# Uniqueness and doping stability of the equilibrium potential

At thermal equilibrium the drift-diffusion system reduces to one nonlinear elliptic equation for the electrostatic potential $\psi$, the Poisson–Boltzmann equation. Under the premises below it has at most one bounded solution. Two net dopings $C_1$ and $C_2$ in the same device, with the same intrinsic density $n_i$ and neutral contacts, give potentials that satisfy

$$
\|\psi_1-\psi_2\|\;\le\;2V_T\,\operatorname{arsinh}\frac{\|C_1-C_2\|}{4n_i}\;\le\;V_T\,\frac{\|C_1-C_2\|}{2n_i}. \tag{1}
$$

Here $V_T=k_BT/q$ is the thermal voltage and $q>0$ the elementary charge. The norm $\|f\|$ is the essential supremum of $|f|$ over the device, which for a function continuous up to the boundary is $\max|f|$.

## Premises and conventions

- **P1, geometry.** The semiconductor occupies a bounded domain $\Omega$ with Lipschitz boundary in one, two or three dimensions. The boundary consists of contacts $\Gamma_D$ and an insulating part $\Gamma_N$, with outward normal $\nu$.
- **P2, material.** The temperature $T$ and the intrinsic density $n_i>0$ are constants. The permittivity $\varepsilon(x)$ is a bounded scalar with a positive lower bound.
- **P3, carriers.** Electrons and holes obey Boltzmann statistics. At equilibrium they share one constant Fermi level $E_F$. The zero of potential is fixed by $q\psi=E_F-E_i(x)$, where $E_i$ is the intrinsic level.
- **P4, doping.** The dopants are fully ionised, so the net doping $C=N_D-N_A$ (donors minus acceptors) is a given function of position, independent of $\psi$. It is bounded and piecewise continuous, and its value on a contact is its limit from inside. There is no other fixed charge.
- **P5, boundary conditions.** The contacts are neutral: the space charge vanishes on $\Gamma_D$. On $\Gamma_N$ the normal displacement vanishes, $\varepsilon\,\nabla\psi\cdot\nu=0$.
- **P6, solutions.** A solution is a bounded weak solution in the Sobolev space $H^1(\Omega)$, the square-integrable functions with square-integrable gradient. Each statement below concerns dopings for which such a solution is given.

When two problems are compared, they share $\Omega$, $\Gamma_D$, $\varepsilon$, $T$ and $n_i$. Each takes its contact values from its own doping. Inequalities between functions hold almost everywhere.

## Step 1. Reduce the system to one equation

With quasi-Fermi potentials $\varphi_n$ and $\varphi_p$, Boltzmann statistics give the densities

$$
n=n_i\,e^{(\psi-\varphi_n)/V_T},\qquad p=n_i\,e^{(\varphi_p-\psi)/V_T}.
$$

With mobilities $\mu_n$ and $\mu_p$, the drift-diffusion currents are $J_n=-q\mu_n n\nabla\varphi_n$ and $J_p=-q\mu_p p\nabla\varphi_p$. By P3, $\varphi_n=\varphi_p=0$. Both currents then vanish and $np=n_i^2$, so a net recombination rate proportional to $np-n_i^2$ vanishes too. Both stationary continuity equations are thereby satisfied.

What remains is Poisson's equation, $-\nabla\cdot(\varepsilon\nabla\psi)=q(p-n+C)$. Since $n-p=2n_i\sinh(\psi/V_T)$, it reads

$$
-\nabla\cdot(\varepsilon\nabla\psi)=q\left[C-2n_i\sinh\frac{\psi}{V_T}\right]. \tag{2}
$$

Define the scaled potential, the scaled doping and the intrinsic Debye length $\lambda$ by

$$
u=\frac{\psi}{V_T},\qquad c=\frac{C}{2n_i},\qquad \lambda^2=\frac{\varepsilon V_T}{2qn_i}.
$$

Dividing (2) by $2qn_i$ gives

$$
-\nabla\cdot(\lambda^2\nabla u)+\sinh u=c\quad\text{in }\Omega. \tag{3}
$$

Neutrality on a contact means that the bracket in (2) is zero there. The boundary conditions are therefore

$$
\sinh u=c\quad\text{on }\Gamma_D,\qquad \lambda^2\nabla u\cdot\nu=0\quad\text{on }\Gamma_N. \tag{4}
$$

Because $\sinh$ is strictly increasing and takes every real value, the first condition fixes the contact value $u=\operatorname{arsinh}c$.

## Step 2. Write the weak form and subtract

Multiply (3) by a test function $v\in H^1(\Omega)$ that vanishes on $\Gamma_D$, and integrate by parts. The boundary integral is zero on $\Gamma_D$ because $v=0$, and on $\Gamma_N$ because of (4). This leaves

$$
\int_\Omega\lambda^2\,\nabla u\cdot\nabla v\,dx+\int_\Omega(\sinh u-c)\,v\,dx=0. \tag{5}
$$

A solution in the sense of P6 is a bounded $u\in H^1(\Omega)$ that takes the contact values (4) and satisfies (5) for every such $v$. Boundedness of $u$ makes the second integral finite. Equation (5) contains no derivative of $c$ or $\lambda$, so abrupt junctions and steps in the permittivity are included.

Let $u_1$ and $u_2$ be solutions for $c_1$ and $c_2$, and put $w=u_1-u_2$. Subtracting their two weak forms gives

$$
\int_\Omega\lambda^2\,\nabla w\cdot\nabla v\,dx+\int_\Omega\big[\sinh u_1-\sinh u_2-(c_1-c_2)\big]\,v\,dx=0. \tag{6}
$$

The aim is to bound $w$ from above. Let $\delta\ge0$ be any constant such that

$$
c_1-c_2\le\delta\quad\text{in }\Omega. \tag{7}
$$

By P4 the same inequality holds on the contacts.

## Step 3. Bound the response of the mobile charge

Write $u_1=\bar u+w/2$ and $u_2=\bar u-w/2$, with $\bar u=(u_1+u_2)/2$. In the addition theorems for $\sinh(\bar u\pm w/2)$ the terms containing $\sinh\bar u$ are equal and cancel in the difference, so

$$
\sinh u_1-\sinh u_2=2\cosh\bar u\,\sinh\frac w2.
$$

Since $\cosh\bar u\ge1$,

$$
\sinh u_1-\sinh u_2\;\ge\;g(w)\quad\text{wherever }w\ge0,\qquad g(w)=2\sinh\frac w2. \tag{8}
$$

The function $g$ is strictly increasing, with $g(0)=0$. Define the level $K\ge0$ by $g(K)=\delta$, that is,

$$
K=2\operatorname{arsinh}\frac\delta2. \tag{9}
$$

At any point where $w>K$, inequality (8) gives $\sinh u_1-\sinh u_2>g(K)=\delta$. Together with (7), this yields the implication on which the proof rests:

$$
w>K\quad\Longrightarrow\quad\sinh u_1-\sinh u_2-(c_1-c_2)>0. \tag{10}
$$

Thus a potential difference above $K$ brings in more negative mobile charge than the doping difference can compensate.

The level $K$ also has a linear bound. Because $\cosh\ge1$,

$$
\delta=g(K)=\int_0^K\cosh\frac s2\,ds\;\ge\;K. \tag{11}
$$

## Step 4. Bound the difference on the contacts

On $\Gamma_D$ both problems are neutral, so (4) gives

$$
\sinh u_1-\sinh u_2-(c_1-c_2)=0.
$$

A contact point with $w>K$ would contradict (10). Hence $w\le K$ on $\Gamma_D$, although the two problems may have different contact values.

## Step 5. Bound the difference in the interior

Take as test function the excess of $w$ over the level $K$:

$$
v=\max(w-K,\,0).
$$

Stampacchia's truncation theorem applies to $w\in H^1(\Omega)$ on a bounded Lipschitz domain. It states that $v$ belongs to $H^1(\Omega)$, that $\nabla v=\nabla w$ on the set $A=\{x\in\Omega:w(x)>K\}$, and that $\nabla v=0$ outside $A$. It also states that the boundary values of $v$ are the truncated boundary values of $w$. By Step 4, $v$ therefore vanishes on $\Gamma_D$ and is admissible in (6).

Both integrands in (6) vanish outside $A$, which leaves

$$
\int_A\lambda^2\,|\nabla w|^2\,dx+\int_A\big[\sinh u_1-\sinh u_2-(c_1-c_2)\big]\,(w-K)\,dx=0. \tag{12}
$$

The first integral is non-negative because $\lambda^2>0$. In the second, both factors are strictly positive on $A$: the bracket by (10), and $w-K$ by the definition of $A$. If $A$ had positive measure, the left side of (12) would be positive, a contradiction. So $A$ has measure zero, and we have the one-sided estimate

$$
c_1-c_2\le\delta,\quad\delta\ge0\quad\Longrightarrow\quad u_1-u_2\le2\operatorname{arsinh}\frac\delta2. \tag{13}
$$

## Step 6. Conclude stability and uniqueness

Choose $\delta=\|c_1-c_2\|$. Then (7) holds as written and also with the labels 1 and 2 exchanged. Applying (13) in both orders and then using (11) gives

$$
\|u_1-u_2\|\le2\operatorname{arsinh}\frac{\|c_1-c_2\|}{2}\le\|c_1-c_2\|.
$$

Substituting $u=\psi/V_T$ and $c=C/(2n_i)$ turns this into **the stability estimate (1)**.

Now let $\psi_1$ and $\psi_2$ be two solutions for the same doping. The right side of (1) is zero, so $\psi_1=\psi_2$: **the equilibrium potential is unique**. The densities $n=n_ie^{u}$ and $p=n_ie^{-u}$ are then unique as well.

The bound contains neither the permittivity nor the size or shape of the device. No step required $\Gamma_D$ to be non-empty, so both results also hold for a fully insulated domain.

## Consequences

### The constants cannot be lowered

For a uniform doping, the constant $u=\operatorname{arsinh}c$ satisfies (3) and (4), and by uniqueness it is the solution. Take the uniform pair $C_1=\Delta C/2$ and $C_2=-\Delta C/2$, with $\Delta C>0$. Then

$$
\psi_1-\psi_2=2V_T\operatorname{arsinh}\frac{\Delta C}{4n_i},
$$

so the first inequality of (1) is an equality for this pair. Moreover, $2\operatorname{arsinh}(\delta/2)/\delta\to1$ as $\delta\to0$. A linear bound valid for all dopings therefore cannot have a coefficient below $V_T/(2n_i)$.

### Ordering and range of the potential

With $\delta=0$, estimate (13) says that $c_1\le c_2$ implies $u_1\le u_2$. Adding donors thus lowers the potential nowhere. Comparing a doping $c$ with the uniform dopings $\inf c$ and $\sup c$ gives

$$
\operatorname{arsinh}(\inf c)\le u\le\operatorname{arsinh}(\sup c). \tag{14}
$$

### Carrier densities

The ratios of the densities are $n_1/n_2=e^{w}$ and $p_1/p_2=e^{-w}$. With $K$ from (9) and $\delta=\|c_1-c_2\|$, both lie between $e^{-K}$ and $e^{K}$. Since $1-e^{-K}\le e^K-1$, the relative change of either density is at most $e^K-1$.

### Doping of one sign

Suppose that $C_1\ge C_0$ and $C_2\ge C_0$ throughout $\Omega$, for a constant $C_0\ge0$, and put $c_0=C_0/(2n_i)$. By (14), both scaled potentials are at least $\operatorname{arsinh}c_0$. The mean value theorem gives $\sinh u_1-\sinh u_2=w\cosh\xi$ with $\xi$ between $u_2$ and $u_1$, and

$$
\cosh\xi\ge\cosh(\operatorname{arsinh}c_0)=\sqrt{1+c_0^2}.
$$

Inequality (8) therefore holds with $g(w)=w\sqrt{1+c_0^2}$. This function is also strictly increasing with $g(0)=0$, so (10) and Steps 4 and 5 carry over with $K=\delta/\sqrt{1+c_0^2}$. In physical units,

$$
\|\psi_1-\psi_2\|\le V_T\,\frac{\|C_1-C_2\|}{\sqrt{4n_i^2+C_0^2}}. \tag{15}
$$

Equations (3) and (4) are unchanged under $(u,c)\to(-u,-c)$, so (15) also holds when both dopings are at most $-C_0$.

## The same bound on a mesh

Divide $\Omega$ into finitely many control volumes of size $V_j>0$, one for each node $j$. Represent the outward flux of $-\lambda^2\nabla u$ from volume $j$ to a neighbour $l$ by $a_{jl}(u_j-u_l)$, and take as a premise that all couplings satisfy $a_{jl}\ge0$. Contact nodes carry $\sinh u_j=c_j$. At the other nodes, called free, the finite-volume form of (3) is

$$
\sum_l a_{jl}\,(u_j-u_l)+V_j\,(\sinh u_j-c_j)=0. \tag{16}
$$

Take two solutions whose nodal dopings satisfy (7). Let $m$ be a node where their difference $w$ is largest, and suppose that $w_m>K$, with $K$ from (9). By the argument of Step 4, $m$ is not a contact node. Subtracting the two equations (16) at $m$ gives

$$
\sum_l a_{ml}\,(w_m-w_l)+V_m\big[\sinh u_1-\sinh u_2-(c_1-c_2)\big]_m=0.
$$

The sum is non-negative because $w_m$ is the maximum, and the bracket is positive by (10). This contradiction shows that $w\le K$ at every node. Exchanging the labels proves (1), and with it uniqueness, for the nodal values on any such mesh.

The estimate also bounds the error of an unconverged iterate $\tilde u$ that has the correct contact values. Let $r_j$ be the left side of (16), evaluated at $\tilde u$ and divided by $V_j$, and set $r_j=0$ on the contacts. Then $\tilde u$ solves the discrete problem for the doping $c+r$. Its distance from the discrete solution $u$ for the doping $c$ therefore obeys

$$
\max_j|\tilde u_j-u_j|\le2\operatorname{arsinh}\frac{\max_j|r_j|}{2}\le\max_j|r_j|.
$$

## Numerical illustration: a germanium model

Consider a model of germanium at $T$ = 300 K that obeys P1 to P6. Its net doping differs from the nominal profile by at most $\Delta C$ = 10¹² cm⁻³ at each point. The band gap is $E_g$ = 0.66 eV (compiled value, listed by Wing 2021). For the effective densities of states of the conduction and valence bands we take the assumed values $N_c$ = 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁸ cm⁻³. The results below rest on these two parameters and are those of the model.

The thermal voltage is 25.9 mV, and the law of mass action for Boltzmann statistics gives

$$
n_i=\sqrt{N_cN_v}\;e^{-E_g/(2k_BT)},
$$

which is 2.02 × 10¹³ cm⁻³. The scaled uncertainty $\delta=\Delta C/(2n_i)$ is then 0.0247.

By the linear bound in (1), the potential differs from the nominal one by at most $V_T\delta$ = **0.639 mV** at any point, for any nominal profile, junctions included. The inverse hyperbolic sine bound is smaller by a relative amount of 2.5 × 10⁻⁵, and the uniform pair $\pm\Delta C/2$ attains it. The electron and hole densities change by at most 2.50 %.

If both dopings are at least $C_0$ throughout the device, (15) applies. The table compares it with the shift of a uniform sample whose doping rises from $C_0$ to $C_0+\Delta C$:

$$
\Delta\psi=V_T\left[\operatorname{arsinh}\frac{C_0+\Delta C}{2n_i}-\operatorname{arsinh}\frac{C_0}{2n_i}\right].
$$

| $C_0$ (cm⁻³) | Uniform shift $\Delta\psi$ (mV) | Bound (15) (mV) | Linear bound (1) (mV) |
|---|---|---|---|
| 10¹³ | 0.6188 | 0.6206 | 0.6393 |
| 10¹⁴ | 0.2386 | 0.2397 | 0.6393 |
| 10¹⁵ | 0.02582 | 0.02583 | 0.6393 |

In each row the shift lies below the bound (15), which in turn lies below the linear bound (1). For every nominal profile, the stated doping uncertainty moves the equilibrium potential of this model by less than 1 mV.

Compared with the linear bound (1), which does not depend on $C_0$, bound (15) gains little for $C_0\ll2n_i$ but falls as $V_T\,\Delta C/C_0$ once $C_0$ is well above $2n_i$ = 4.04 × 10¹³ cm⁻³. The plot shows both bounds and the uniform shift $\Delta\psi$ against $C_0$, at fixed $T$ = 300 K and $\Delta C$ = 10¹² cm⁻³. The shift nearly coincides with (15) over the whole range, so a uniform sample almost attains that bound.

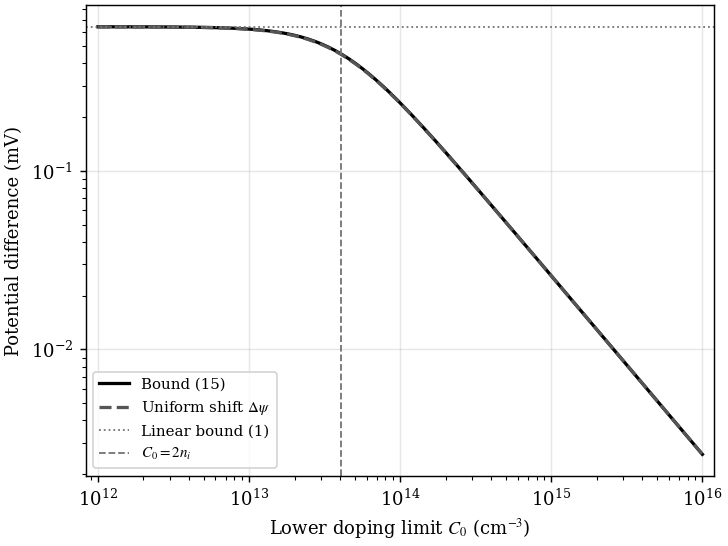

